## Premises and conventions

Two perfectly conducting circular electrodes of radius $R$ face each other across a gap. A uniform plasma slab fills $|z|<d/2$, and a vacuum sheath of fixed width $s$ separates it from each electrode, so the gap is $l=d+2s$. Phasors carry the factor $e^{j\omega t}$, and $k_0=\omega/c$. Electrons alone determine the plasma response and collisions are omitted, which gives the relative permittivity

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e}.$$

The sheaths have $\varepsilon=1$. The fields are axisymmetric with components $E_r$, $E_z$ and $H_\phi$. The drive is symmetric about the midplane: $E_z$ and $H_\phi$ are even in $z$, and $E_r$ is odd.

Weak skin effect means that $H_\phi$ is independent of $z$ to leading order. The conditions for this are derived below. The plasma is also taken to be dense enough that $d/|\varepsilon_p|\ll 2s$. The feed at $r=R$ excites this layered field alone, and fringing fields are omitted.

## Radial line equations

Maxwell's equations for the three components are

$$\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}=-j\omega\mu_0H_\phi,$$

$$\frac1r\frac{\partial(rH_\phi)}{\partial r}=j\omega\varepsilon_0\varepsilon E_z,\qquad -\frac{\partial H_\phi}{\partial z}=j\omega\varepsilon_0\varepsilon E_r.$$

Since $H_\phi$ does not depend on $z$, the second equation makes $\varepsilon E_z$ the same in all three layers. With $E_s(r)$ the axial field in the sheaths, the plasma field is $E_s/\varepsilon_p$.

Let $V(r)$ be the voltage of the upper electrode relative to the lower one, defined along a path of constant $r$:

$$V=-\int_{-l/2}^{l/2}E_z\,dz=-hE_s,\qquad h=2s+\frac{d}{\varepsilon_p}.$$

Integrate the first Maxwell equation over the gap. The term in $E_r$ drops out because $E_r=0$ on both conductors, and

$$\frac{dV}{dr}=-j\omega\mu_0 l H_\phi .$$

The surface current on the upper electrode is $(-\hat z)\times\hat\phi H_\phi=\hat rH_\phi$. The current flowing inward through the circle of radius $r$ is therefore $I=-2\pi rH_\phi$. Substitution in the voltage equation, and in the second Maxwell equation with $E_s=-V/h$, gives

$$\frac{dV}{dr}=\frac{j\omega\mu_0l}{2\pi r}I,\qquad \frac{dI}{dr}=\frac{2\pi r\,j\omega\varepsilon_0}{h}V .$$

These are the equations of a radial transmission line. Its magnetic energy occupies the full gap $l$, while its capacitance is that of the thickness $h$.

## Voltage profile

Multiply the first line equation by $r$, differentiate, and insert the second:

$$\frac1r\frac{d}{dr}\left(r\frac{dV}{dr}\right)=-k^2V,\qquad k^2=k_0^2\frac{l}{h}.$$

The dense-plasma premise replaces $h$ by $2s$, so that

$$k=k_0\sqrt{1+\frac{d}{2s}} .$$

This is Bessel's equation of order zero. The solution that is finite on the axis is

$$V(r)=V_0J_0(kr).$$

## Consistency of the weak-skin premise

The leading-order fields determine the variation of $H_\phi$ that was left out. From $V=-hE_s$ and the voltage equation, $dE_s/dr=j\omega\mu_0(l/h)H_\phi$. In the plasma, $E_r$ vanishes at $z=0$ by symmetry, and integration of the first Maxwell equation from there gives

$$E_r=j\omega\mu_0H_\phi z\left(\frac{l}{h\varepsilon_p}-1\right).$$

The third Maxwell equation then yields

$$\frac{\partial H_\phi}{\partial z}=(k^2-k_0^2\varepsilon_p)\,zH_\phi .$$

The relative change of $H_\phi$ from the midplane to the plasma boundary is thus $(k^2-k_0^2\varepsilon_p)d^2/8$. The same steps in a sheath, starting from $E_r=0$ at the electrode, give a change of magnitude $(k^2-k_0^2)s^2/2$. Weak skin effect requires both to be small:

$$\frac{(k^2-k_0^2\varepsilon_p)d^2}{8}\ll1,\qquad \frac{(k^2-k_0^2)s^2}{2}\ll1 .$$

Because $-k_0^2\varepsilon_p=\omega_p^2/c^2-k_0^2$, the first condition limits the ratio of $d$ to the collisionless skin depth $c/\omega_p$.

The mode can also be found without assuming a uniform $H_\phi$. Put $\alpha_p^2=k^2-k_0^2\varepsilon_p$ and $\alpha_0^2=k^2-k_0^2$. Then $H_\phi$ varies as $\cosh\alpha_pz$ in the plasma and as $\cosh[\alpha_0(l/2-z)]$ in the upper sheath. Continuity of $H_\phi$ and $E_r$ at $z=d/2$ requires

$$\frac{\alpha_p}{\varepsilon_p}\tanh\frac{\alpha_pd}{2}=-\alpha_0\tanh\alpha_0s .$$

For small arguments, $\tanh x$ becomes $x$. The relation reduces to $k^2(2s+d/\varepsilon_p)=k_0^2(d+2s)$, which is the wavenumber found from the line equations.

## Input impedance

The current vanishes on the axis. Integrating the second line equation with $h=2s$ gives the current entering the upper electrode at its edge:

$$I(R)=\frac{j\omega\varepsilon_0\pi V_0}{s}\int_0^R rJ_0(kr)\,dr=\frac{j\omega\varepsilon_0\pi R V_0}{s k}J_1(kR).$$

The integral follows from $d[xJ_1(x)]/dx=xJ_0(x)$. Division of $V(R)=V_0J_0(kR)$ by this current gives the edge impedance

$$\boxed{Z=\frac{V(R)}{I(R)}=-j\,\frac{s k}{\pi R\omega\varepsilon_0}\,\frac{J_0(kR)}{J_1(kR)}}$$

For small $kR$, the expansion $J_0(x)/J_1(x)=2/x-x/4+\dots$ leads to

$$Z=\frac{2s}{j\omega\varepsilon_0\pi R^2}+\frac{j\omega\mu_0l}{8\pi}+\dots$$

The first term is the impedance of the two sheath capacitances in series. The second is the inductance of the radial current path.

## Resonances

Let $a_n$ and $b_n$ be the $n$th positive zeros of $J_0$ and $J_1$. They interlace: $a_1<b_1<a_2<b_2<\dots$

**Series resonances, $kR=a_n$.** Here $Z=0$. For $0<kR<a_1$ both Bessel functions are positive, so the reactance is negative and the input is capacitive. For $a_1<kR<b_1$, $J_0$ is negative while $J_1$ is still positive, and the input is inductive. The first change from capacitive to inductive therefore occurs at $kR=a_1=$ 2.405.

The centre-to-edge voltage ratio is

$$\frac{V(0)}{V(R)}=\frac{1}{J_0(kR)},$$

and its magnitude diverges at the same point. The edge voltage is then zero, while the centre voltage and the edge current stay finite and in fixed proportion, since $J_1(a_1)\neq0$.

**Parallel resonances, $kR=b_n$.** Here $I(R)=0$ at finite edge voltage, so $|Z|$ diverges. The first lies at $kR=b_1=$ 3.832, where the input changes from inductive back to capacitive. The voltage ratio there is finite, $1/J_0(b_1)=$ −2.48; its negative sign means that centre and edge oscillate in antiphase.

## Illustration: a 300 mm etcher at 100 MHz in HBr

Consider a model HBr discharge driven at 100 MHz above a wafer of diameter 300 mm. The assumed parameters are a discharge radius $R$ of 200 mm, a plasma thickness $d$ of 20 mm, a sheath width $s$ of 1 mm, and an electron density of 3 × 10¹⁶ m⁻³. The gas enters through these assumed values, so the results belong to the model.

The plasma permittivity is $\varepsilon_p=$ −241. The premises can be checked directly:

- The neglected fraction $d/(2s|\varepsilon_p|)$ is 0.042.
- The relative change of $H_\phi$ across half the plasma is 0.055.
- The relative change of $H_\phi$ across a sheath is 2.2 × 10⁻⁵.

The wavenumber is

$$k=k_0\sqrt{1+\frac{d}{2s}},$$

which equals 6.95 m⁻¹. The mode relation with hyperbolic tangents gives 6.98 m⁻¹ for the same parameters.

Hence $kR=$ 1.39, below the first series resonance. The edge reactance is −2.11 Ω, and its negative sign makes the input capacitive. The two sheath capacitances alone would give −2.86 Ω.

The voltage at the centre is 1.75 times that at the discharge edge, and 1.34 times that above the wafer edge. With the frequency, $s$, $d$ and electron density unchanged, the first series resonance would require a discharge radius of 346 mm.

The edge reactance is plotted against the discharge radius $R$ at 100 MHz, with $d=$ 20 mm, $s=$ 1 mm and an electron density of 3 × 10¹⁶ m⁻³ held fixed. The radial-line result rises through zero at $kR=a_1$ and becomes inductive, whereas the reactance of the two sheath capacitances alone stays negative at every radius.

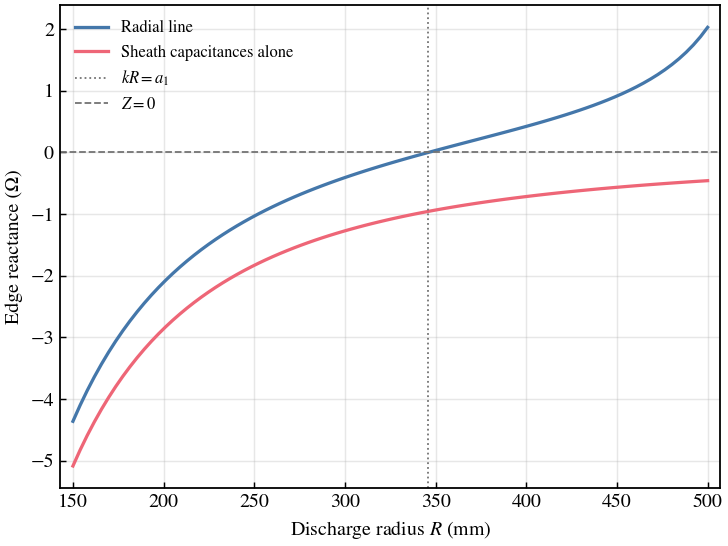

